How far from k = 0 do the strain-renormalised light-hole masses hold in tensile Si:C on Si(001)?

For a biaxially strained (001) layer, the six-band model gives the light-hole masses along the growth axis z and in the layer plane as

m₀/m_z = γ₁ + 2fγ₂,   m₀/m_∥ = γ₁ − fγ₂,   (1)

f = 1/2 + (Δ + 9Q)/(2W),   W = √(Δ² + 2QΔ + 9Q²),   Q = b(e_zz − e_xx).   (2)

Here m₀ is the free-electron mass, γ₁ and γ₂ are Luttinger parameters, Δ > 0 is the spin-orbit splitting and e is the strain. The shear deformation potential b is negative, so Q > 0 means in-plane tension. The factor f is 1 at weak strain, and it tends to 2 in strong tension and to −1 in strong compression.

I want to use these masses for thermally excited holes in Si0.98C0.02 grown coherently on Si(001). They are stated "at the band edge", and the third Luttinger parameter γ₃ is missing from them. Where does the derivation use the band-edge assumption, what is the first correction without it, and how large is that correction in my layer?

Answer

The assumption enters when the k-dependent part of the Hamiltonian is treated in first-order perturbation theory, which freezes the light-hole state in its k = 0 form. Second order adds a term of fourth degree in k, and γ₃ appears there. In the model layer of section 6, at a parabolic energy equal to the thermal energy at 300 K, this term is 0.12 % of that energy along the growth axis and 25 % along [111].

1. The Hamiltonian

Take the layer as a uniform virtual crystal of diamond symmetry, with e_xx = e_yy, no off-diagonal strain, and a thickness large enough for k_z to be continuous. The basis consists of the three valence orbitals X, Y, Z times spin. The Hamiltonian is linear in strain and quadratic in k, with constant parameters. I keep all these premises and drop the single one that k → 0.

Energies are hole energies, increasing into the valence band. The hydrostatic shift is common to all six states and is left out. Let l be the orbital angular momentum in units of ħ, σ the Pauli matrices and K = ħ²/(2m₀). Then H = H₀ + V, with

H₀ = (Δ/3)(1 − l·σ) + Q(3l_z² − 2),   (3)

V_xx = K[(γ₁ + 4γ₂)k_x² + (γ₁ − 2γ₂)(k_y² + k_z²)],
V_xy = V_yx = 6Kγ₃k_xk_y.   (4)

The other elements of V follow by cyclic permutation of x, y, z, and V does not act on spin.

2. The states at k = 0

Use the orbitals |0⟩ = Z and |±⟩ = ∓(X ± iY)/√2. The heavy holes |H1⟩ = |+↑⟩ and |H2⟩ = |−↓⟩ are eigenstates of H₀ with energy Q. Each of the pairs (|0↑⟩, |+↓⟩) and (|0↓⟩, |−↑⟩) gives the matrix

[ Δ/3 − 2Q     −(√2/3)Δ ]
[ −(√2/3)Δ     2Δ/3 + Q ]

Its eigenvalues are E_L = (Δ − Q − W)/2 for the light hole and E_S = E_L + W for the split-off hole. The eigenvectors are

|L1⟩ = c|0↑⟩ + s|+↓⟩,   |S1⟩ = −s|0↑⟩ + c|+↓⟩,
|L2⟩ = c|0↓⟩ + s|−↑⟩,   |S2⟩ = −s|0↓⟩ + c|−↑⟩,

with c and s positive and c² = 1 − s² = 1/2 + (Δ + 9Q)/(6W). Comparison with (2) gives

c² = (1 + f)/3,   s² = (2 − f)/3,   9c²s² = 2Δ²/W².   (5)

So f measures the weight of the Z orbital in the light-hole state: the weights 2/3, 1 and 0 correspond to your limits f = 1, 2 and −1.

The heavy hole is separated from the light hole by

G = Q − E_L = (3Q − Δ + W)/2.   (6)

Since W² − (Δ − 3Q)² = 8QΔ, the gap G has the sign of Q. Under tension the light hole is therefore the lowest hole state at k = 0.

3. Where the assumption enters

Write k_∥² = k_x² + k_y² and define four quantities, each quadratic in k:

P = Kγ₁k²,
q = Kγ₂(k_∥² − 2k_z²),
u = 3√2 Kγ₃(k_x − ik_y)k_z,
r = K[3γ₂(k_x² − k_y²) − 6iγ₃k_xk_y].

In the new orbitals, (4) reads ⟨0|V|0⟩ = P − 2q, ⟨±|V|±⟩ = P + q, ⟨+|V|0⟩ = −u, ⟨−|V|0⟩ = u* and ⟨+|V|−⟩ = −r, where the star denotes complex conjugation. Apply V to |L1⟩, collect terms and use 3c² − 1 = f:

V|L1⟩ = (P − fq)|L1⟩ + 3csq|S1⟩ + u*|S2⟩ − cu|H1⟩ − sr*|H2⟩.   (7)

There is no component along |L2⟩. For Q ≠ 0 the light-hole doublet is separate from the other four states, so its first-order energy, measured from E_L, is the first coefficient in (7):

E₂ = P − fq = K(μ_∥k_∥² + μ_zk_z²),
μ_∥ = γ₁ − fγ₂,   μ_z = γ₁ + 2fγ₂.   (8)

This is your result (1). It contains Q/Δ to all orders, because H₀ was diagonalised before V was applied.

The band-edge assumption is the omission of the last four terms of (7). They admix heavy-hole and split-off states with amplitudes of order k², and so they change the energy at order k⁴. The parameter γ₃ sits in u and r, both of which were omitted, and this is why it is missing from (1).

4. The first correction

Inversion and time reversal together make each band doubly degenerate. The second-order matrix within the doublet is thus a multiple of the unit matrix, and it is enough to follow |L1⟩. Each omitted term contributes minus the squared modulus of its coefficient, divided by its gap:

E₄ = −(c²|u|² + s²|r|²)/G − (|u|² + 9c²s²q²)/W.

Inserting (5) and the definitions of q, u and r gives

E₄ = −K²{ A[γ₂²(k_x² − k_y²)² + 4γ₃²k_x²k_y²] + Bγ₃²k_∥²k_z² + Dγ₂²(k_∥² − 2k_z²)² },   (9)

A = 3(2 − f)/G,   B = 6(1 + f)/G + 18/W,   D = 2Δ²/W³.

The energy above the edge is E = E₂ + E₄, up to terms of sixth degree in k. The expansion presupposes that |q|, |u| and |r| are small compared with |G| and W.

On the z axis, (9) can be checked without perturbation theory. There u = r = 0, and q enters H in the same way as Q, so that E = P + E_L(Q + q) − E_L(Q). Differentiation gives dE_L/dQ = −f and ½ d²E_L/dQ² = −D. The Taylor series P − fq − Dq² then reproduces both (8) and (9).

Three consequences follow.

Sign. Under tension A, B and D are positive, so the correction lowers the energy and makes the hole heavier. This sign holds beyond fourth order: E₂ is the expectation value of H − E_L in |L1⟩, so by the variational principle the lowest band lies at or below the parabola at every k.

Weak strain. As Q → 0 the gap G approaches 2Q, so that A ≈ 3/(2Q) and B ≈ 6/Q. Away from the z axis the parabolic range shrinks to zero with the strain. In your limit f = 1, one must therefore take k → 0 before Q → 0.

Strong tension. For Q ≫ Δ both gaps approach 3Q. Then A and D both approach 2Δ²/(27Q³), whereas B approaches 12/Q. The reason is that the state becomes the pure orbital Z, which couples to X and Y through V_xz and V_yz. These elements vanish on the z axis and in the plane k_z = 0. The B term thus acts at oblique k, away from the directions that define the two masses in (1).

5. What this does to the masses

Along a fixed direction E₄ is proportional to E₂², so write E = E₂(1 − αE₂). The mass ħ²k²/(2E) then exceeds its edge value by the fraction αE₂, to first order. From (8) and (9),

α[001] = 4Dγ₂²/μ_z²,
α[100] = (A + D)γ₂²/μ_∥²,
α[110] = (Aγ₃² + Dγ₂²)/μ_∥²,
α[111] = (4/9)(A + B/2)γ₃²/γ₁² = 4γ₃²(1/G + 1/W)/γ₁².   (10)

Along [111] q vanishes, and the edge mass is m₀/γ₁ for any f.

Thermal holes sample all directions. Take nondegenerate holes gathered around the minimum at k = 0, under tension, at temperature T, and let k_B be Boltzmann's constant. The effective density of states of the light-hole doublet,

N = 2∫ exp(−E/k_BT) d³k/(2π)³ = 2[m_d k_BT/(2πħ²)]^(3/2),

defines the density-of-states mass m_d. Expanding the exponential in E₄ gives N = N₀(1 − ⟨E₄⟩/k_BT). Here N₀ is the parabolic value, and the average is taken with the Gaussian weight exp(−E₂/k_BT).

Under this weight the components of k are independent, with ⟨k_x²⟩ = ⟨k_y²⟩ = k_BT/(2Kμ_∥), ⟨k_z²⟩ = k_BT/(2Kμ_z) and ⟨k_i⁴⟩ = 3⟨k_i²⟩². In units of (k_BT/K)², the averages needed in (9) are

⟨(k_x² − k_y²)²⟩ = ⟨4k_x²k_y²⟩ = 1/μ_∥²,
⟨k_∥²k_z²⟩ = 1/(2μ_∥μ_z),
⟨(k_∥² − 2k_z²)²⟩ = 2/μ_∥² − 2/(μ_∥μ_z) + 3/μ_z².

Hence −⟨E₄⟩ = Λ(k_BT)², with

Λ = A(γ₂² + γ₃²)/μ_∥² + Bγ₃²/(2μ_∥μ_z) + Dγ₂²[2/μ_∥² − 2/(μ_∥μ_z) + 3/μ_z²].   (11)

To first order in Λk_BT, taken as small,

N = N₀(1 + Λk_BT),   m_d = (m_∥²m_z)^(1/3) [1 + (2/3)Λk_BT].   (12)

6. Size in the Si:C layer

I model the layer with three constants of silicon: Δ = 0.044 eV (compiled value, Ioffe Institute NSM archive), and C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018). I assume that neither carbon nor temperature changes them. The remaining parameters are assumed: γ₁ = 4.3, γ₂ = 0.35, γ₃ = 1.4, b = −2 eV, and a relaxed lattice constant that is 1 − ηx_C times that of silicon, with η = 0.4 and carbon fraction x_C = 0.02. The numbers below belong to this model layer.

Coherent growth gives e_xx = ηx_C/(1 − ηx_C) = 0.806 %. A stress-free top surface gives e_zz = −2(C₁₂/C₁₁)e_xx = −0.623 %. Then

Q = 28.6 meV,   G = 75.2 meV,   W = 109 meV,   f = 1.89.

The light hole has a Z weight of 96.2 %, and its edge masses are m_z = 0.178 m₀ and m_∥ = 0.275 m₀. Compared with f = 1, which is the result without the split-off band, m_z is lower by 11 % and m_∥ is higher by 8.5 %.

The coefficients of the correction are A = 4.53 eV⁻¹, B = 396 eV⁻¹ and D = 3.02 eV⁻¹. In the table, k is chosen in each direction so that E₂ = k_BT = 25.9 meV, the value at 300 K. The last column takes E from the lowest eigenvalue of the full 6 × 6 matrix H at the same k.

direction | edge mass/m₀ | α (eV⁻¹) | αE₂ (%) | 1 − E/E₂ from H (%)
[001] | 0.178 | 0.0468 | 0.121 | 0.132
[100] | 0.275 | 0.0699 | 0.181 | 0.155
[110] | 0.275 | 0.699 | 1.81 | 1.59
[111] | 0.233 | 9.54 | 24.7 | 19.9

In each row the last two entries differ by less than a quarter of αE₂. Along [001], [100] and [110] the correction is smaller than the change that the split-off band makes in the corresponding edge mass. Along [111] it is more than ten times the [110] value, and αE₂ reaches one tenth at E₂ = 10.5 meV.

The parabolic energy E₂ is varied in the figure, which shows the relative correction 1 − E/E₂ from the full matrix H along three directions, at the fixed strain of the model layer (Q = 28.6 meV). Up to the thermal energy at 300 K, the band stays within 1.6 % of the parabola along [110] and is closer still along [001]. Along [111] the correction is far larger: it follows the straight line αE₂ from (10) near the edge, then falls below it and reaches 20 % at the thermal energy.

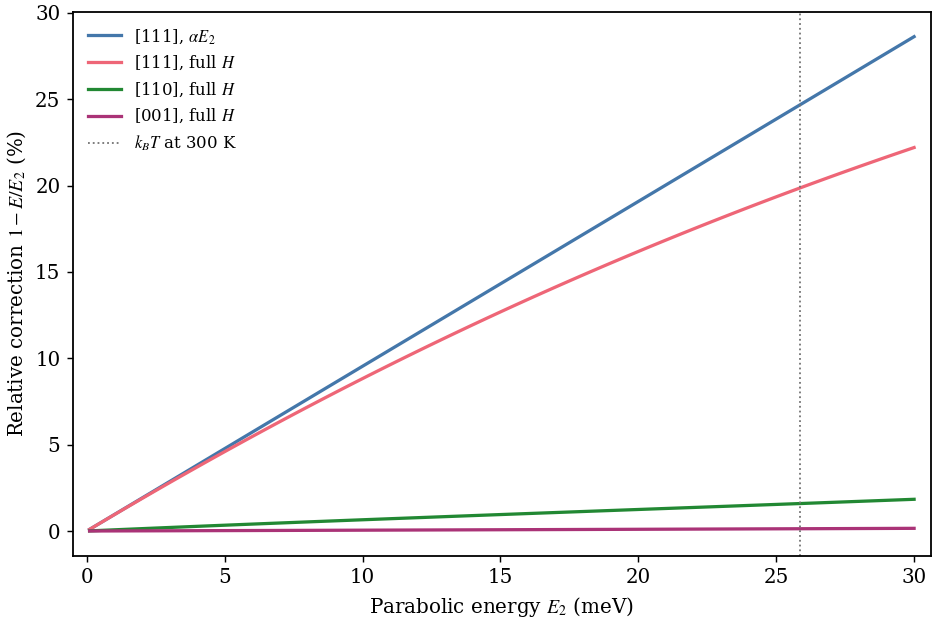

For the thermal average, (11) gives Λ = 19.7 eV⁻¹, of which the B term supplies 96 %. At 77 K, (12) raises N by 13 % and m_d by 8.7 %. At 300 K the first-order term is Λk_BT = 0.51, so the premise of a small correction in (12) is no longer met; the variational bound still gives N ≥ N₀ there.

The split-off band itself has a weak effect on the edge value of m_d, because the term linear in f cancels in

μ_∥²μ_z = γ₁³ − 3γ₁f²γ₂² + 2f³γ₂³.

Going from f = 1 to f = 1.89 raises (m_∥²m_z)^(1/3) by 1.6 %. The correction (2/3)Λk_BT equals this at T = 14 K, and above that temperature it is the larger of the two changes to the density-of-states mass of the model layer.